# Radial moments of hydrogenic states and the Langevin susceptibility of atomic hydrogen

## Problem

One electron is bound to a nucleus of charge $Ze$ in the state with quantum numbers $n$, $l$, $m$.

(a) Derive the Kramers–Pasternack recursion between $\langle r^k\rangle$, $\langle r^{k-1}\rangle$ and $\langle r^{k-2}\rangle$, and find the range of $k$ in which it holds.

(b) Obtain $\langle 1/r\rangle$, $\langle r\rangle$ and $\langle r^2\rangle$, and show how the other convergent moments of integer order follow.

(c) Confirm the three moments from the recurrence of the Laguerre polynomials, and show that the moments determine the radial distribution.

(d) Derive the Langevin diamagnetic susceptibility of the ground state and evaluate it for atomic hydrogen.

## Premises and conventions

SI units are used, $e>0$ is the elementary charge and $m_e$ is the electron mass. The nucleus is a fixed point charge. The electron obeys the nonrelativistic Schrödinger equation, with spin left out:

$$H_0=\frac{\mathbf p^2}{2m_e}-\frac{Ze^2}{4\pi\varepsilon_0 r}.$$

The Bohr radius and the length scale of the ion are

$$a_0=\frac{4\pi\varepsilon_0\hbar^2}{m_e e^2},\qquad a=\frac{a_0}{Z}.$$

The bound-state energies are taken as known: $E_n=-\hbar^2/(2m_e a^2n^2)$, with $n=1,2,\dots$ and $l=0,\dots,n-1$. We put $x=r/a$ and use the abbreviations

$$\Lambda=l(l+1),\qquad \nu=2l+1,\qquad p=n-l-1,$$

so that $\nu^2=4\Lambda+1$ and $2p+\nu+1=2n$. With normalised spherical harmonics and a real radial function $u$, the state is

$$\psi_{nlm}=a^{-3/2}\,\frac{u(x)}{x}\,Y_{lm}(\theta,\varphi),\qquad \int_0^\infty u^2\,dx=1 .$$

The dimensionless moments are defined for real $k$ by

$$M_k=\int_0^\infty x^k u^2\,dx,\qquad \langle r^k\rangle=a^kM_k . \tag{1}$$

The following standard properties of the Laguerre polynomials $L_j^\nu$ are used. For integer $\nu\ge0$ they satisfy the orthogonality relation

$$\int_0^\infty \rho^\nu e^{-\rho}L_i^\nu L_j^\nu\,d\rho=h_j\,\delta_{ij},\qquad h_j=\frac{(j+\nu)!}{j!}, \tag{2}$$

and, with $L_{-1}^\nu=0$, the recurrence

$$\rho L_j^\nu=-(j+1)L_{j+1}^\nu+(2j+\nu+1)L_j^\nu-(j+\nu)L_{j-1}^\nu . \tag{3}$$

For $\nu\ge1$ they also obey

$$L_p^\nu(\rho)=\sum_{j=0}^{p}L_j^{\nu-1}(\rho),\qquad L_p^\nu(0)=\binom{p+\nu}{p}. \tag{4}$$

## Solution (a): the recursion

### Step 1. The radial equation

The definition of $a$ gives $Ze^2/(4\pi\varepsilon_0)=\hbar^2/(m_ea)$. Insert $\psi_{nlm}$ into $H_0\psi=E_n\psi$ and divide by $\hbar^2/(2m_ea^2)$. With a prime for $d/dx$, the result is

$$u''=Q\,u,\qquad Q(x)=\frac{\Lambda}{x^2}-\frac{2}{x}+\frac{1}{n^2}. \tag{5}$$

The substitution $\rho=2x/n$, $u=\rho^{l+1}e^{-\rho/2}f(\rho)$ turns (5) into Laguerre's equation,

$$\rho\,\frac{d^2f}{d\rho^2}+(\nu+1-\rho)\frac{df}{d\rho}+p\,f=0,$$

whose polynomial solution is $L_p^\nu$. Hence

$$u=N\rho^{l+1}e^{-\rho/2}L_p^\nu(\rho). \tag{6}$$

To find $N$, multiply (3) for $j=p$ by $\rho^\nu e^{-\rho}L_p^\nu$ and integrate. By (2) the first and third terms on the right drop out, which leaves

$$\int_0^\infty\rho^{\nu+1}e^{-\rho}\,[L_p^\nu]^2\,d\rho=(2p+\nu+1)h_p=2n\,h_p .$$

Since $dx=(n/2)\,d\rho$, normalisation requires $N^2=1/(n^2h_p)$.

### Step 2. Behaviour at the two ends

By (6), $u$ and $u'$ are polynomials multiplied by $e^{-x/n}$. Any power of $x$ times $u^2$, $uu'$ or $u'^2$ therefore tends to zero as $x\to\infty$. Near the origin

$$u=Cx^{l+1}[1+O(x)],\qquad u'=(l+1)Cx^{l}[1+O(x)], \tag{7}$$

where, by (4),

$$C=N\left(\frac2n\right)^{l+1}\binom{p+\nu}{p}\ne0 .$$

The integrand of $M_k$ behaves there as $C^2x^{k+2l+2}$. Thus $M_k$ converges for $k>-(2l+3)$ and diverges otherwise.

### Step 3. Two derivative identities

We look for a function whose derivative is $u^2$ times a sum of powers of $x$, because its integral is then a relation between moments. Two auxiliary expressions serve to build it.

For the first, the product rule gives

$$\frac{d}{dx}\left(x^kuu'\right)=kx^{k-1}uu'+x^ku'^2+x^kuu'',$$

$$\frac{d}{dx}\left(\frac k2x^{k-1}u^2\right)=kx^{k-1}uu'+\frac{k(k-1)}{2}x^{k-2}u^2 .$$

Subtraction removes the term in $uu'$, and (5) replaces $u''$ by $Qu$:

$$\frac{d}{dx}\left[x^kuu'-\frac k2x^{k-1}u^2\right]=x^ku'^2+\left[x^kQ-\frac{k(k-1)}{2}x^{k-2}\right]u^2 . \tag{8}$$

For the second, (5) gives

$$\frac{d}{dx}\left(u'^2-Qu^2\right)=2u'(u''-Qu)-Q'u^2=-Q'u^2 ,$$

and therefore

$$\frac{d}{dx}\left[x^{k+1}\left(u'^2-Qu^2\right)\right]=(k+1)x^ku'^2-\left[(k+1)x^kQ+x^{k+1}Q'\right]u^2 . \tag{9}$$

### Step 4. Elimination of $u'^2$

Multiply (8) by $k+1$ and subtract (9). No division by $k+1$ occurs, so $k=-1$ needs no separate treatment. With

$$G(x)=(k+1)\left[x^kuu'-\frac k2x^{k-1}u^2\right]-x^{k+1}\left(u'^2-Qu^2\right) \tag{10}$$

the terms in $u'^2$ cancel from the derivative, and

$$G'=\left[2(k+1)x^kQ+x^{k+1}Q'-\frac{k(k^2-1)}{2}x^{k-2}\right]u^2 .$$

Now insert $Q$ from (5) and $Q'=-2\Lambda/x^3+2/x^2$. The bracket contains three powers of $x$.

- The coefficient of $x^k$ is $2(k+1)/n^2$.
- The coefficient of $x^{k-1}$ is $-4(k+1)+2=-2(2k+1)$.
- The coefficient of $x^{k-2}$ is $2(k+1)\Lambda-2\Lambda-\tfrac12k(k^2-1)=\tfrac12k\,(4\Lambda+1-k^2)$.

Because $4\Lambda+1=(2l+1)^2$, we have for every real $k$ and every $x>0$

$$\frac12G'=\left\{\frac{k+1}{n^2}x^k-(2k+1)x^{k-1}+\frac k4\left[(2l+1)^2-k^2\right]x^{k-2}\right\}u^2 . \tag{11}$$

### Step 5. The boundary terms

By Step 2, $G\to0$ as $x\to\infty$. At the origin we insert (7) into (10). Each of the four terms starts with the power $x^{k+2l+1}$, and the sum of their coefficients is $C^2$ times

$$(k+1)\left(l+1-\frac k2\right)-(l+1)^2+l(l+1)=k(l+1)-\frac{k(k+1)}{2}=\frac k2\,(2l+1-k).$$

Consequently

$$G(x)=\frac k2\,(2l+1-k)\,C^2x^{k+2l+1}+O\!\left(x^{k+2l+2}\right). \tag{12}$$

For $k>-(2l+1)$ this tends to zero. The same inequality reads $k-2>-(2l+3)$, so by Step 2 all three moments arising from (11) converge.

### Step 6. The result and its range

Integration of (11) from $0$ to $\infty$ now gives

$$\frac{k+1}{n^2}M_k-(2k+1)M_{k-1}+\frac k4\left[(2l+1)^2-k^2\right]M_{k-2}=0 . \tag{13}$$

Multiplying by $a^k$ and using (1), we obtain the **Kramers–Pasternack recursion**

$$\boxed{\;\frac{k+1}{n^2}\langle r^k\rangle-(2k+1)\,a\,\langle r^{k-1}\rangle+\frac k4\left[(2l+1)^2-k^2\right]a^2\langle r^{k-2}\rangle=0\;} \tag{14}$$

It holds for each bound state $\psi_{nlm}$ of $H_0$ and for every real $k>-(2l+1)$.

The bound on $k$ cannot be relaxed. For $k<-(2l+1)$ the moment $M_{k-2}$ diverges while its coefficient is nonzero. At $k=-(2l+1)$ the last term of (11) is absent, but (12) gives $G(0^+)=-(2l+1)^2C^2$. Integration then yields an inhomogeneous relation in place of (13):

$$-\frac{2l}{n^2}M_{-2l-1}+(4l+1)M_{-2l-2}=\frac12(2l+1)^2C^2 . \tag{15}$$

## Solution (b): the moments

### Step 7. The orders $-1$, $1$ and $2$

The values $k=0,1,2$ lie in the allowed range for every $l\ge0$. The starting value is the normalisation $M_0=1$.

**$k=0$.** The last term of (13) vanishes, since its coefficient is zero and $M_{-2}$ is finite. What remains is $M_0/n^2-M_{-1}=0$, so

$$\left\langle\frac1r\right\rangle=\frac{1}{an^2}. \tag{16}$$

**$k=1$.** The last coefficient is $\tfrac14[(2l+1)^2-1]=\Lambda$. With $M_{-1}=1/n^2$, equation (13) becomes

$$\frac{2}{n^2}M_1-3+\frac{\Lambda}{n^2}=0 ,$$

so that

$$\langle r\rangle=\frac a2\left[3n^2-l(l+1)\right]. \tag{17}$$

**$k=2$.** The last coefficient is $\tfrac12[(2l+1)^2-4]=2\Lambda-\tfrac32$. Using the value of $M_1$ just found,

$$\frac{3}{n^2}M_2=\frac52\left(3n^2-\Lambda\right)-2\Lambda+\frac32=\frac32\left(5n^2+1-3\Lambda\right),$$

so that

$$\langle r^2\rangle=\frac{a^2n^2}{2}\left[5n^2+1-3l(l+1)\right]. \tag{18}$$

The coefficient $(k+1)/n^2$ is nonzero for all $k\ge0$. By induction, (13) fixes every moment of positive integer order from $M_0=1$.

### Step 8. The orders below $-1$

At $k=0$ the coefficient of $M_{-2}$ vanishes, and at $k=-1$ that of $M_{-1}$ vanishes. The integer recursion therefore splits into two unconnected chains, one for the orders $-1$ and above and one for the orders $-2$ and below. The lower chain needs its own starting value, which orthogonality supplies.

Insert (6) and $N^2=1/(n^2h_p)$ into (1):

$$M_k=\frac{(n/2)^k}{2n\,h_p}\int_0^\infty\rho^{\nu+k+1}e^{-\rho}\,[L_p^\nu]^2\,d\rho . \tag{19}$$

For $k=-2$ the weight is $\rho^{\nu-1}e^{-\rho}$, for which the polynomials $L_j^{\nu-1}$ are orthogonal. Expand $L_p^\nu$ by (4) and apply (2) with $\nu-1$ in place of $\nu$. The cross terms vanish, and

$$\int_0^\infty\rho^{\nu-1}e^{-\rho}\,[L_p^\nu]^2\,d\rho=\sum_{j=0}^p\frac{(j+\nu-1)!}{j!}=\frac{h_p}{\nu}.$$

The sum telescopes because its term $j=0$ equals $h_0/\nu$ and each later term equals $(h_j-h_{j-1})/\nu$. Equation (19) then gives

$$\left\langle\frac1{r^2}\right\rangle=\frac{2}{a^2n^3(2l+1)}. \tag{20}$$

For $l=0$ this can be compared with (15). In that case $h_p=n$ and $C^2=4/n^3$, so (15) gives $M_{-2}=C^2/2=2/n^3$, in agreement with (20).

For $l\ge1$ the value $k=-1$ is allowed, and (13) reads $M_{-2}-\Lambda M_{-3}=0$. Hence

$$\left\langle\frac1{r^3}\right\rangle=\frac{2}{a^3n^3\,l(l+1)(2l+1)},\qquad l\ge1 . \tag{21}$$

The coefficient of $M_{k-2}$ is nonzero for $k=-1,\dots,-2l$. These equations give in turn $M_{-3},\dots,M_{-2l-2}$, and by Step 2 the last of them is the lowest convergent moment of integer order.

The moments of integer order from the recursion (13) are compared in the figure with the integral (19), evaluated for real $k$, for the state $n=4$, $l=1$. The upper chain, started from $M_0=1$, and the lower chain, started from (20), lie on the same smooth curve. The lower chain ends at $M_{-4}$, beyond which the curve rises steeply towards the divergence at $k=-(2l+3)=-5$.

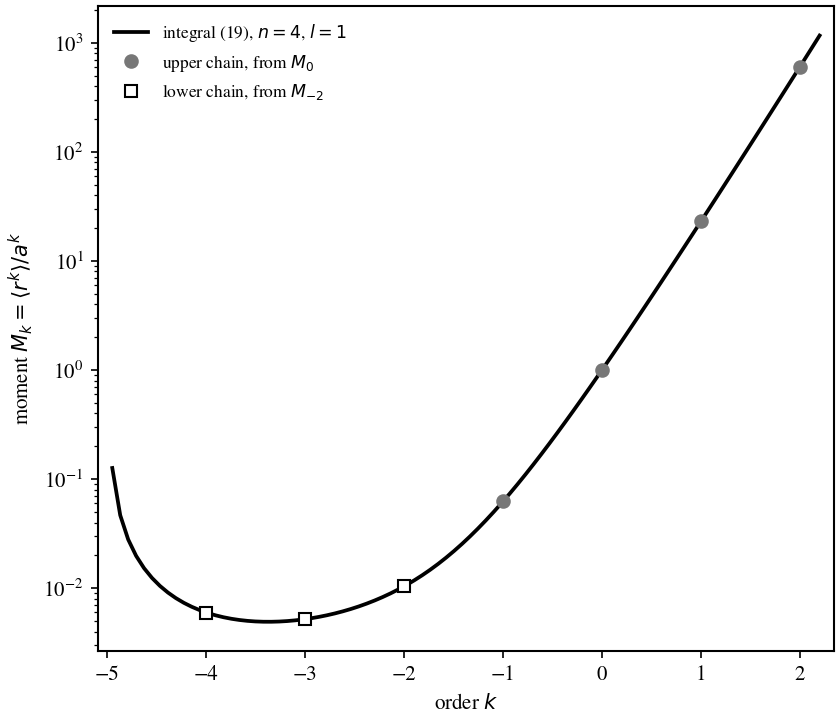

## Solution (c): orthogonal polynomials and the moment problem

### Step 9. The moments from the Jacobi matrix

The polynomials $P_j=(-1)^jL_j^\nu/\sqrt{h_j}$ are orthonormal for the weight $\rho^\nu e^{-\rho}$. Since $h_j/h_{j-1}=(j+\nu)/j$, the recurrence (3) takes the symmetric form

$$\rho P_j=b_{j+1}P_{j+1}+d_jP_j+b_jP_{j-1},\qquad d_j=2j+\nu+1,\quad b_j=\sqrt{j(j+\nu)} .$$

Multiplication by $\rho$ is thus represented by the tridiagonal Jacobi matrix $J$, with $J_{jj}=d_j$ and $J_{j-1,j}=J_{j,j-1}=b_j$, the indices starting at zero. Multiplication by $\rho^{k+1}$ is represented by $J^{k+1}$, each element of which is a finite sum. For integer $k\ge-1$, equation (19) becomes

$$M_k=\frac{(n/2)^k}{2n}\left(J^{k+1}\right)_{pp}. \tag{22}$$

The entries needed are $d_p=2n$, $d_{p\pm1}=2n\pm2$ and

$$b_p^2=(n-l-1)(n+l)=n^2-n-\Lambda,\qquad b_{p+1}^2=(n-l)(n+l+1)=n^2+n-\Lambda .$$

For $p=0$ the terms with index $p-1$ drop out, because $b_0=0$. A diagonal element of a power of $J$ is the sum over all index sequences that start and end at $p$ and change by at most one at each step. This gives $(J^0)_{pp}=1$ and

$$(J^2)_{pp}=d_p^2+b_p^2+b_{p+1}^2=2\left(3n^2-\Lambda\right),$$

$$(J^3)_{pp}=d_p^3+b_{p+1}^2(2d_p+d_{p+1})+b_p^2(2d_p+d_{p-1})=4n\left(5n^2+1-3\Lambda\right).$$

The prefactors in (22) for $k=-1,1,2$ are $1/n^2$, $1/4$ and $n/8$. The products are $1/n^2$, $\tfrac12(3n^2-\Lambda)$ and $\tfrac12n^2(5n^2+1-3\Lambda)$, which reproduce (16), (17) and (18) without use of the recursion (13).

### Step 10. The moments determine the distribution

Carleman's criterion states that a positive measure on $[0,\infty)$ with finite moments $M_0,M_1,M_2,\dots$ is determined by them, among such measures, if $\sum_{k\ge1}M_k^{-1/(2k)}$ diverges.

Since $u^2$ is a polynomial times $e^{-2x/n}$, the integral $K=\int_0^\infty e^{x/n}u^2\,dx$ is finite, and normalisation gives $K\ge1$. The exponential series gives $x^k\le n^kk!\,e^{x/n}$ for $x\ge0$. For integer $k\ge1$ it follows that

$$M_k\le K\,n^k\,k!\le(Knk)^k,\qquad M_k^{-1/(2k)}\ge\frac{1}{\sqrt{Knk}} .$$

The series $\sum k^{-1/2}$ diverges, so the criterion is met. The recursion (13) together with $M_0=1$ therefore determines the radial probability distribution $u^2\,dx$.

## Solution (d): the Langevin susceptibility

### Step 11. The energy in a weak magnetic field

Three premises are added. The atoms are independent of one another and all occupy the ground state $n=1$, $l=0$. Each is exposed to the applied uniform field $\mathbf B=B\hat{\mathbf z}$, with no correction for the fields of the others. The susceptibility is defined by the limit $B\to0$, so the energy is needed through order $B^2$. Because spin is left out of the Hamiltonian, the quantity obtained is the orbital (Langevin) contribution to the susceptibility.

For an electron of charge $-e$, the momentum $\mathbf p$ is replaced by $\mathbf p+e\mathbf A$. Choose $\mathbf A=\tfrac12\mathbf B\times\mathbf r$, with the origin at the nucleus. Then $\nabla\cdot\mathbf A=0$, so that $\mathbf p\cdot\mathbf A=\mathbf A\cdot\mathbf p=\tfrac12BL_z$, where $L_z$ is the orbital angular momentum along the field. Also $A^2=\tfrac14B^2r^2\sin^2\theta$. Expanding the square gives

$$H=H_0+\frac{eB}{2m_e}L_z+\frac{e^2B^2}{8m_e}r^2\sin^2\theta . \tag{23}$$

The ground state of $H_0$ is nondegenerate, so nondegenerate perturbation theory applies. As $L_z\psi_{100}=0$, every matrix element of the term linear in $B$ with the ground state vanishes. That term contributes in neither first nor second order. The shift of order $B^2$ is the expectation value of the last term of (23).

The ground state is spherically symmetric, and the angular average is

$$\langle\sin^2\theta\rangle=\frac12\int_0^\pi\sin^3\theta\,d\theta=\frac23 .$$

Therefore

$$\Delta E=\frac{e^2B^2}{12m_e}\langle r^2\rangle . \tag{24}$$

### Step 12. Induced moment and susceptibility

The induced magnetic moment of one atom is

$$\mu_z=-\frac{\partial\,\Delta E}{\partial B}=-\frac{e^2\langle r^2\rangle}{6m_e}\,B . \tag{25}$$

It is opposite to the field, since $\langle r^2\rangle>0$. For $\mathcal N$ atoms per unit volume the magnetisation is $\mathcal N\mu_z$. Dividing it by the applied field strength $B/\mu_0$ gives the dimensionless SI susceptibility $\chi$. Replacing $\mathcal N$ by the Avogadro constant gives the molar susceptibility:

$$\chi=-\frac{\mu_0\mathcal Ne^2\langle r^2\rangle}{6m_e},\qquad \chi_{\rm mol}=-\frac{\mu_0N_Ae^2\langle r^2\rangle}{6m_e}. \tag{26}$$

For $n=1$, $l=0$, equation (18) gives $\langle r^2\rangle=3a^2$. Direct integration with the ground-state function $u=2xe^{-x}$ from (6) agrees:

$$M_2=4\int_0^\infty x^4e^{-2x}\,dx=\frac{4\cdot4!}{2^5}=3 .$$

With the fine-structure constant $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$ and $\mu_0\varepsilon_0c^2=1$, one has $\mu_0e^2/(4\pi m_e)=\alpha^2a_0$. Hence

$$\boxed{\;\chi_{\rm mol}=-\frac{\mu_0N_Ae^2a_0^2}{2m_eZ^2}=-\frac{2\pi\alpha^2N_Aa_0^3}{Z^2}\;} \tag{27}$$

### Step 13. Numerical illustration: atomic hydrogen

Take the atomic hydrogen of a process gas, treated under the premises of Step 11, with $Z=1$, a given number density of 10²¹ m⁻³ and a given field of 1 T. The length scale is $a=a_0$ = 5.292 × 10⁻¹¹ m, and equations (18), (24) and (25) give the following values for one atom.

| Quantity | Equation | Value |
|---|---|---|
| Mean square radius $\langle r^2\rangle=3a_0^2$ | (18) | 8.40 × 10⁻²¹ m² |
| Energy shift $\Delta E$ | (24) | 1.23 × 10⁻¹⁰ eV |
| Induced moment $\mu_z$ | (25) | −3.95 × 10⁻²⁹ J/T |

By (26), the Langevin susceptibility of the gas at this density is $\chi$ = −4.96 × 10⁻¹⁴. The molar Langevin susceptibility of atomic hydrogen, which is independent of the density and of the field, is

$\chi_{\rm mol}$ = **−2.99 × 10⁻¹¹ m³/mol**.